Dear colleague,

A triangular solid in two dimensions that melts by unbinding dislocations does so at a fixed value of its Young modulus, measured in units of the thermal energy per squared lattice spacing. The hexatic phase that follows loses its orientational order at a fixed ratio of stiffness to thermal energy. I derive these two constants of the Kosterlitz–Thouless–Halperin–Nelson–Young theory, with the correlation exponents you would measure at the two transitions, and then evaluate the criterion for electrons on solid hydrogen.

## Premises

1. The particles obey classical statistics at temperature $T$. They form an unbounded triangular lattice of spacing $a$ in a plane, with no field that pins or orients it.
2. A slowly varying displacement $\mathbf u(\mathbf r)$, with strain $u_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$, costs a harmonic energy, which sixfold symmetry makes isotropic:
$$H=\tfrac12\int d^2r\,\left(2\mu\,u_{ij}u_{ij}+\lambda\,u_{kk}^2\right).\tag{1}$$
Repeated indices are summed, and stability requires $\mu>0$ and $\mu+\lambda>0$.
3. The defects are dislocations with the six shortest Burgers vectors and, in the hexatic, disclinations of angle $\pm\pi/3$. They are in thermal equilibrium and their charges sum to zero. They are dilute, so I work to second order in their fugacity.
4. The dislocations unbind while the disclinations are still bound, and no first-order transition intervenes.

Hooke's law, $\sigma_{ij}=2\mu u_{ij}+\lambda\delta_{ij}u_{kk}$, inverts to

$$u_{ij}=\frac{(1+\nu)\sigma_{ij}-\nu\,\delta_{ij}\sigma_{kk}}{Y},\qquad Y=\frac{4\mu(\mu+\lambda)}{2\mu+\lambda},\qquad \nu=\frac{\lambda}{2\mu+\lambda},\tag{2}$$

where $Y$ and $\nu$ are the two-dimensional Young modulus and Poisson ratio. I use the dimensionless couplings

$$K=\frac{Ya^2}{k_BT},\qquad g=\frac{K}{8\pi}.$$

A subscript $R$ marks a renormalised value, the one you would measure at long wavelengths with the defects present.

## Phonons and the translational exponent

Split each Fourier component of $\mathbf u$ into parts $u_L$ along and $u_T$ across the wave vector $\mathbf q$. Equation (1) becomes

$$H=\tfrac12\int\frac{d^2q}{(2\pi)^2}\,q^2\left[(2\mu+\lambda)|u_L|^2+\mu|u_T|^2\right],$$

and equipartition gives the spectral densities $k_BT/[(2\mu+\lambda)q^2]$ and $k_BT/(\mu q^2)$. For a reciprocal lattice vector $\mathbf G$, define $C_G(\mathbf r)=\langle e^{i\mathbf G\cdot[\mathbf u(\mathbf r)-\mathbf u(0)]}\rangle$. A Gaussian variable $X$ of zero mean has $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$, so

$$-\ln C_G=k_BT\int\frac{d^2q}{(2\pi)^2}\,\frac{1-\cos\mathbf q\cdot\mathbf r}{q^2}\left[\frac{(\mathbf G\cdot\hat{\mathbf q})^2}{2\mu+\lambda}+\frac{(\mathbf G\times\hat{\mathbf q})^2}{\mu}\right].$$

The integral is cut off at $q\sim1/a$. For $r\gg a$ the region $q<1/r$ contributes a bounded amount, and so does the oscillating cosine in the region $q>1/r$. In what remains, each squared projection averages to $G^2/2$ over directions, and the integral of $q^{-2}$ gives $\ln(r/a)/2\pi$. Hence

$$C_G\propto r^{-\eta_G},\qquad \eta_G=\frac{k_BT\,G^2\,(3\mu+\lambda)}{4\pi\mu(2\mu+\lambda)}.\tag{3}$$

## The energy of dislocations

Around a dislocation, an anticlockwise circuit gives $\oint d\mathbf u=a\mathbf b$, with $\mathbf b$ a unit vector along one of the six lattice directions. Let $\mathbf B(\mathbf r)=a\sum_m\mathbf b_m\,\delta(\mathbf r-\mathbf r_m)$ be the Burgers density and $D_{ij}=\partial_iu_j$ the local distortion. With the local rotation angle $\theta$, its off-diagonal elements are $D_{xy}=u_{xy}+\theta$ and $D_{yx}=u_{xy}-\theta$. Stokes's theorem gives $B_j=\partial_xD_{yj}-\partial_yD_{xj}$, that is,

$$B_x=\partial_xu_{xy}-\partial_yu_{xx}-\partial_x\theta,\qquad B_y=\partial_xu_{yy}-\partial_yu_{xy}-\partial_y\theta.\tag{4}$$

Force balance, $\partial_j\sigma_{ij}=0$, is solved by an Airy function $\chi$ with $\sigma_{xx}=\partial_y^2\chi$, $\sigma_{yy}=\partial_x^2\chi$ and $\sigma_{xy}=-\partial_x\partial_y\chi$. Taking the curl of (4) removes $\theta$. On inserting (2), the terms in $\nu$ cancel and leave

$$\nabla^4\chi=Y(\partial_xB_y-\partial_yB_x).$$

In Fourier space both $\sigma_{ij}\sigma_{ij}$ and $\sigma_{kk}^2$ become $q^4|\chi_{\mathbf q}|^2$, so the energy $\tfrac12\int\sigma_{ij}u_{ij}\,d^2r$ is

$$H_d=\frac{Y}{2}\int\frac{d^2q}{(2\pi)^2}\,\frac{|\mathbf q\times\mathbf B_{\mathbf q}|^2}{q^4}.\tag{5}$$

The cross term between this stress and a smooth displacement vanishes by force balance, after an integration by parts. Dislocations and phonons are therefore statistically independent.

The kernel $q^{-4}$ corresponds to a Green function of $\nabla^4$, which I take as $\Phi=r^2[\ln(r/a)-1]/8\pi$. It satisfies $\nabla^2\Phi=\ln(r/a)/2\pi$ and hence $\nabla^4\Phi=\delta(\mathbf r)$. Each factor $\mathbf q\times\mathbf b$ becomes a derivative along $\mathbf t=\hat{\mathbf z}\times\mathbf b$, so two dislocations interact with the energy $V=-Ya^2(\mathbf t_1\cdot\nabla)(\mathbf t_2\cdot\nabla)\Phi$. Let $r,\varphi$ be the polar coordinates of their separation and $\beta_1,\beta_2$ the polar angles of their Burgers vectors. Differentiation gives

$$\frac{V}{k_BT}=-2g\,\mathbf b_1\cdot\mathbf b_2\,\ln\frac ra+g\cos(2\varphi-\beta_1-\beta_2).\tag{6}$$

For $N$ dislocations, squaring the neutrality condition $\sum_m\mathbf b_m=0$ gives

$$\sum_{m<m'}\mathbf b_m\cdot\mathbf b_{m'}=-\frac N2.\tag{7}$$

A multiple of $r^2$ added to $\Phi$ thus shifts the energy by a constant per dislocation, which I include in the core energy $E_c$. Each dislocation has the statistical weight $y\,d^2r/a^2$, with fugacity $y=e^{-E_c/k_BT}$, and the smallest allowed separation is $a$.

## Bound pairs soften the solid

For a pair $\mathbf b,-\mathbf b$, put $\alpha=\varphi-\beta$, the angle between the separation and $\mathbf b$. By (6), the number of such pairs per unit area with separation in $d^2r$ is

$$dP=y^2\left(\frac ra\right)^{-2g}e^{g\cos2\alpha}\,\frac{d^2r}{a^4}.$$

When the separation runs over the whole plane there are three kinds of pair, one for each lattice axis.

A pair is made by cutting the crystal along the segment that joins the two cores and shifting one lip by $a\mathbf b$. A uniform stress $\sigma_{xx}=s$ then does the work $sM$, with $M=\pm a\,r\,b_xn_x$ and $\mathbf n$ the unit normal to the cut. Reversing the separation reverses $M$, so its mean vanishes without stress. To first order in $s$ the weight acquires the factor $1+sM/k_BT$. The pairs therefore add a strain $(s/k_BT)\sum\int M^2\,dP$ to the elastic strain $s/Y$, where the sum runs over the three axes.

In that sum the harmonics in $2\beta$ and $4\beta$ cancel:

$$\sum b_x^2n_x^2=\sum_{k=0}^{2}\cos^2\!\left(\beta+\frac{k\pi}{3}\right)\sin^2\!\left(\beta+\frac{k\pi}{3}+\alpha\right)=\frac34\left(1-\frac12\cos2\alpha\right).$$

The angular integral follows from $\int_0^{2\pi}e^{g\cos2\alpha}\cos(2k\alpha)\,d\alpha=2\pi I_k(g)$, with $I_k$ the modified Bessel functions. Multiplying the total compliance by $k_BT/a^2$ gives

$$\frac1{K_R}=\frac1K+\frac{3\pi}{2}\left[I_0(g)-\tfrac12I_1(g)\right]y^2\int_a^\infty\frac{dr}{a}\left(\frac ra\right)^{3-2g}.\tag{8}$$

The integral converges for $g>2$, which is $K>16\pi$, and diverges at large separations otherwise.

## The flow and its end point

To treat the threshold, I take the integral one shell at a time. Raise the smallest separation by a factor $e^{dl}$, keeping the Burgers length $a$ fixed. Three changes result.

- Opposite pairs within the shell are removed, and their share of (8) is added to $1/K$.
- Measuring areas in units of the new cutoff multiplies each fugacity by $e^{2\,dl}$. Referring the logarithms in (6) to the new cutoff adds $gN\,dl$ to the energy in units of $k_BT$, by (7), and so multiplies each fugacity by $e^{-g\,dl}$.
- Two dislocations within the shell whose Burgers vectors make an angle $2\pi/3$ now count as one, with the unit vector $\mathbf b_1+\mathbf b_2$. Each unit vector arises from one such pair. By (6), its weight is $y^2\,dl\int_0^{2\pi}e^{-g\cos(2\varphi-\beta_1-\beta_2)}d\varphi=2\pi I_0(g)\,y^2\,dl$.

Together these give

$$\frac{dK^{-1}}{dl}=\frac{3\pi}{2}\left[I_0(g)-\tfrac12I_1(g)\right]y^2,\qquad \frac{dy}{dl}=(2-g)\,y+2\pi I_0(g)\,y^2.\tag{9}$$

Since $I_0(g)>I_1(g)>0$, the coupling $K$ decreases along every trajectory with $y>0$. The solid consists of the trajectories that end at $y=0$, where no dislocations remain at large scales. For $g<2$ the fugacity grows, so a solid must have $K_R\ge16\pi$.

To show that this bound is reached, put $z=g-2$ and keep the terms of second order in $z$ and $y$:

$$\frac{dz}{dl}=-c_1y^2,\qquad \frac{dy}{dl}=-zy+c_2y^2,$$

with $c_1=48\pi^2[I_0(2)-\tfrac12I_1(2)]$ and $c_2=2\pi I_0(2)$. For $z>0$ the ratio $w=y/z$ obeys

$$\frac{dw}{dl}=-y\,(1-c_2w-c_1w^2),\qquad \frac{d\ln z}{dw}=\frac{c_1w}{1-c_2w-c_1w^2}.$$

The quadratic has one positive zero, $w_*=$ 0.0289. Consider a trajectory through a point $z_0,w_0$ of this neighbourhood.

If $w_0>w_*$, then $w$ increases. At large $w$ the second equation gives $z\propto1/w$, so the trajectory reaches $z=0$ with $y>0$. It passes into the region where $y$ grows, and the dislocations unbind.

If $w_0<w_*$, then $w$ decreases to zero, and the trajectory ends at

$$z_R=z_0\exp\left[-\int_0^{w_0}\frac{c_1w\,dw}{1-c_2w-c_1w^2}\right]>0.$$

The melting temperature $T_m$ is thus the one at which $w_0=w_*$. As $w_0$ rises to $w_*$, the integral diverges logarithmically, and the residue at the pole gives

$$z_R\propto(w_*-w_0)^{\bar\nu},\qquad \bar\nu=\frac{c_1w_*^2}{1+c_1w_*^2}.$$

The exponent is $\bar\nu=$ 0.3696. Hence $z_R\to0$, and on approaching $T_m$ from below

$$\boxed{\;K_R=\frac{4\mu_R(\mu_R+\lambda_R)}{2\mu_R+\lambda_R}\,\frac{a^2}{k_BT_m}=16\pi\;}\tag{10}$$

Neither the core energy nor the starting moduli appear in the value $16\pi$, and in this sense it is universal. If $w_0$ crosses $w_*$ at a nonzero rate as you heat the solid, the approach has the cusp $K_R-16\pi\propto(T_m-T)^{\bar\nu}$.

The starting ratio $w_0/w_*$ alone fixes, in the second-order flow, the fraction $z_R/z_0=(K_R-16\pi)/(K-16\pi)$ of the excess coupling that survives at long wavelengths. The plot shows this fraction falling from one in the defect-free solid, slowly at first, and reaching zero with a vertical tangent at melting, where $w_0=w_*$. The limiting power law, with $\bar\nu=$ 0.3696, lies above it and merges with it as melting is approached.

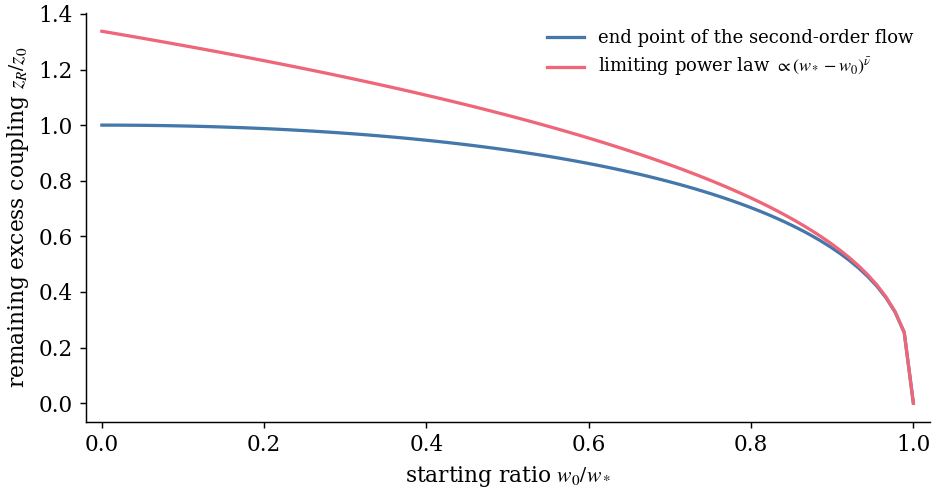

## The translational exponent at melting

The flow of the solid ends at $y=0$, so (3) holds at long distances with the renormalised moduli. The shortest reciprocal lattice vectors have $G^2=16\pi^2/3a^2$, and (10) gives $k_BT_m=Y_Ra^2/16\pi$. Substitution yields

$$\eta_G(T_m)=\frac{(\mu_R+\lambda_R)(3\mu_R+\lambda_R)}{3(2\mu_R+\lambda_R)^2}=\frac13-\frac{(1-\nu_R)^2}{12}.\tag{11}$$

This exponent depends on the Poisson ratio. For $\lambda_R\ge0$, that is $0\le\nu_R\le1$, it lies between $1/4$ and $1/3$, with $1/3$ belonging to the incompressible limit $\lambda_R\to\infty$. A stable solid with negative $\lambda_R$ has an exponent below $1/4$. For any other Bragg peak, you multiply (11) by the ratio of its $G^2$ to the smallest one.

## The hexatic

Above $T_m$ I treat $\mathbf B$ as a continuous field on scales larger than the spacing $\xi$ of the free dislocations. My further premise is that it costs a local free energy $\tfrac12K_A|\mathbf B|^2$ per unit area, with $K_A>0$, in addition to (5).

Take a wave with $\mathbf q$ along $x$. Force balance makes $\sigma_{xy}$, and with it $u_{xy}$, vanish, so (4) reduces to $B_x=-\partial_x\theta$ and $B_y=\partial_xu_{yy}$. The rotation is thus fixed by $B_x$, which does not enter (5). Its whole cost is the local term, and by isotropy

$$F=\tfrac12K_A\int d^2r\,(\nabla\theta)^2.\tag{12}$$

Bond directions are defined modulo $\pi/3$, so the orientational correlation function is $C_6(r)=\langle e^{6i[\theta(\mathbf r)-\theta(0)]}\rangle$. The spectral density of $\theta$ is $k_BT/(K_Aq^2)$. The Gaussian average that led to (3) now gives $-\ln C_6=36\,(k_BT/K_A)\ln(r/\xi)/2\pi$ plus a bounded term, so

$$C_6\propto r^{-\eta_6},\qquad \eta_6=\frac{18\,k_BT}{\pi K_A}.\tag{13}$$

A disclination is the configuration $\theta=\pm\varphi/6$, which winds by $\pm\pi/3$. It has $|\nabla\theta|=1/6r$, and (12) gives it the energy $(\pi K_A/36)\ln(L/\xi)$ out to a radius $L$. Define

$$g_6=\frac{\pi K_A}{36\,k_BT}.$$

Turned through a right angle, $\nabla\theta$ is the field of two-dimensional point charges. By Gauss's law, two disclinations with signs $s_1,s_2$ then interact with the energy $-2g_6k_BT\,s_1s_2\ln(r/\xi)$. This is (6) with $g_6$ for $g$ and without the angular term. I call their fugacity $y_6$ and their smallest separation $\xi$.

To find the screening, apply a uniform field $h$ conjugate to $\partial_x\theta$, which without defects produces the mean gradient $h/K_A$. A pair is a cut of length $r$ across which $\theta$ jumps by $\pi/3$, so its moment is $M=\pm(\pi/3)\,r\,n_x$. The argument that gave (8), with $\int_0^{2\pi}n_x^2\,d\varphi=\pi$, gives

$$\frac{k_BT}{K_{A,R}}=\frac{k_BT}{K_A}+\frac{\pi^3}{9}\,y_6^2\int_\xi^\infty\frac{dr}{\xi}\left(\frac r\xi\right)^{3-2g_6}.$$

Two charges $\pm1$ cannot add to $\pm1$, so the merging term is absent from the flow:

$$\frac{dg_6^{-1}}{dl}=4\pi^2y_6^2,\qquad \frac{dy_6}{dl}=(2-g_6)\,y_6.\tag{14}$$

Differentiation shows that (14) conserves $W(g_6)-2\pi^2y_6^2$, where $W(g)=2/g+\ln g$. A trajectory that starts at $g_6>2$ and ends at $y_6=0$ therefore satisfies

$$W(g_{6,R})=W(g_6)-2\pi^2y_6^2.$$

The function $W$ has its minimum at $g=2$. A solution $g_{6,R}\ge2$ exists as long as the right side is at least $W(2)$. Below that value $y_6$ cannot reach zero, and the disclinations unbind. At the temperature $T_i$ where the right side equals $W(2)$, the end point is $g_{6,R}=2$. With (13), on approaching $T_i$ from below,

$$\boxed{\;K_{A,R}=\frac{72\,k_BT_i}{\pi},\qquad \eta_6=\frac14\;}\tag{15}$$

The ratio $K_{A,R}/k_BT_i$ and the exponent $\eta_6$ at $T_i$ are again independent of the core energy and the starting stiffness. Throughout the hexatic $g_{6,R}\ge2$, so you would find $\eta_6\le1/4$.

## Electrons on solid hydrogen

I model the electrons as classical point charges of areal density $n$, with a uniform neutralising background. They lie on the flat surface of a dielectric half-space that stands for the solid hydrogen, with vacuum above. Its relative permittivity is an assumed parameter, $\varepsilon=$ 1.25, and results that depend on it belong to this model. The method of images gives the pair energy $e_*^2/r$, with

$$e_*^2=\frac{e^2}{2\pi\varepsilon_0(1+\varepsilon)},\qquad \Gamma=\frac{e_*^2\sqrt{\pi n}}{k_BT},\qquad a^2=\frac{2}{\sqrt3\,n}.$$

Here $\Gamma$ is the Coulomb coupling parameter. The bare estimate consists in putting the zero-temperature moduli into (10).

A longitudinal wave changes the density by $-n\nabla\cdot\mathbf u$. The Fourier transform of $1/r$ is $2\pi/q$, so the Coulomb energy adds $2\pi e_*^2n^2/q$ to $2\mu+\lambda$. This diverges as $q\to0$, and at long wavelengths $\nu\to1$ and $Y\to4\mu$.

For $\mu$ we need the energy at fixed area. Write the lattice vectors as $\boldsymbol\rho/\sqrt n$, so that the $\boldsymbol\rho$ form a lattice of unit cell area. Use $1/\rho=\int_0^\infty t^{-1/2}e^{-\pi t\rho^2}dt$ and define $\Theta(t)=\sum_{\boldsymbol\rho}e^{-\pi t\rho^2}$. The energy per electron is

$$U=\tfrac12e_*^2\sqrt n\int_0^\infty t^{-1/2}\left[\Theta(t)-1-\frac1t\right]dt,$$

where the term $-1$ removes the self-interaction and $-1/t$ is the background. The dual of a planar lattice of unit cell area is the same lattice turned through a right angle, so Poisson summation gives $\Theta(t)=\Theta(1/t)/t$. This maps the range $t<1$ onto $t>1$, and the leftover powers of $t$ integrate to $-4$:

$$U=e_*^2\sqrt n\left[\sum_{\boldsymbol\rho\ne0}f(\rho)-2\right],\qquad f(\rho)=\frac{\operatorname{erfc}(\sqrt\pi\,\rho)}{\rho}.$$

Now stretch the $x$ axis by $e^{\gamma}$ and the $y$ axis by $e^{-\gamma}$. This preserves the area and, by (1), costs $2\mu\gamma^2$ per unit area. To second order, a vector at polar angle $\beta$ changes its length by

$$\delta\rho=\rho\left[\gamma\cos2\beta+\gamma^2\left(1-\tfrac12\cos^22\beta\right)\right].$$

Averaged over six vectors related by the lattice rotations, $\langle\delta\rho\rangle=\tfrac34\rho\gamma^2$ and $\langle\delta\rho^2\rangle=\tfrac12\rho^2\gamma^2$. Expanding $f$ and setting $n\,\delta U=2\mu\gamma^2$ gives $\mu=c_\mu e_*^2n^{3/2}$, with

$$c_\mu=\frac18\sum_{\boldsymbol\rho\ne0}\left(3\rho f'+\rho^2f''\right)=\frac18\sum_{\boldsymbol\rho\ne0}\left[(4\pi\rho^2-2)\,e^{-\pi\rho^2}-f(\rho)\right].$$

The first four shells have $\rho^2=2k/\sqrt3$ with $k=1,3,4,7$, and they contain 6, 6, 6 and 12 points. Their sum is $c_\mu=$ 0.2451.

With $Y=4\mu$, criterion (10) gives the bare melting temperature and coupling

$$k_BT_0=\frac{\mu a^2}{4\pi},\qquad \Gamma_0=\frac{2\sqrt3\,\pi^{3/2}}{c_\mu}.$$

Thus $\Gamma_0=$ 78.7, independent of density and permittivity. If the zero-temperature moduli are the starting values of the flow (9), then $K$ must start above $16\pi$ in order to end there. In that case $\Gamma_0$ is a lower bound on the coupling at melting, and $T_0$ is an upper bound on $T_m$.

Suppose you work at $n=$ 10⁸ cm⁻². The lattice spacing is then 1070 nm, the model's shear modulus is 5.03 × 10⁻¹¹ N/m, and its bare melting temperature is $T_0=$ 0.334 K. The electrons are non-degenerate there, since the degeneracy parameter $2\pi\hbar^2n/(m_ek_BT_0)$, with $m_e$ the electron mass, is 0.017. In the bare estimate $\nu=1$, so (11) gives $\eta_G=1/3$ for the first Bragg peaks at melting. By (15), a hexatic at the temperature $T_0$ needs an orientational stiffness of at least $72k_BT_0/\pi=$ 0.661 meV, the value at which its bond correlations decay as $r^{-1/4}$.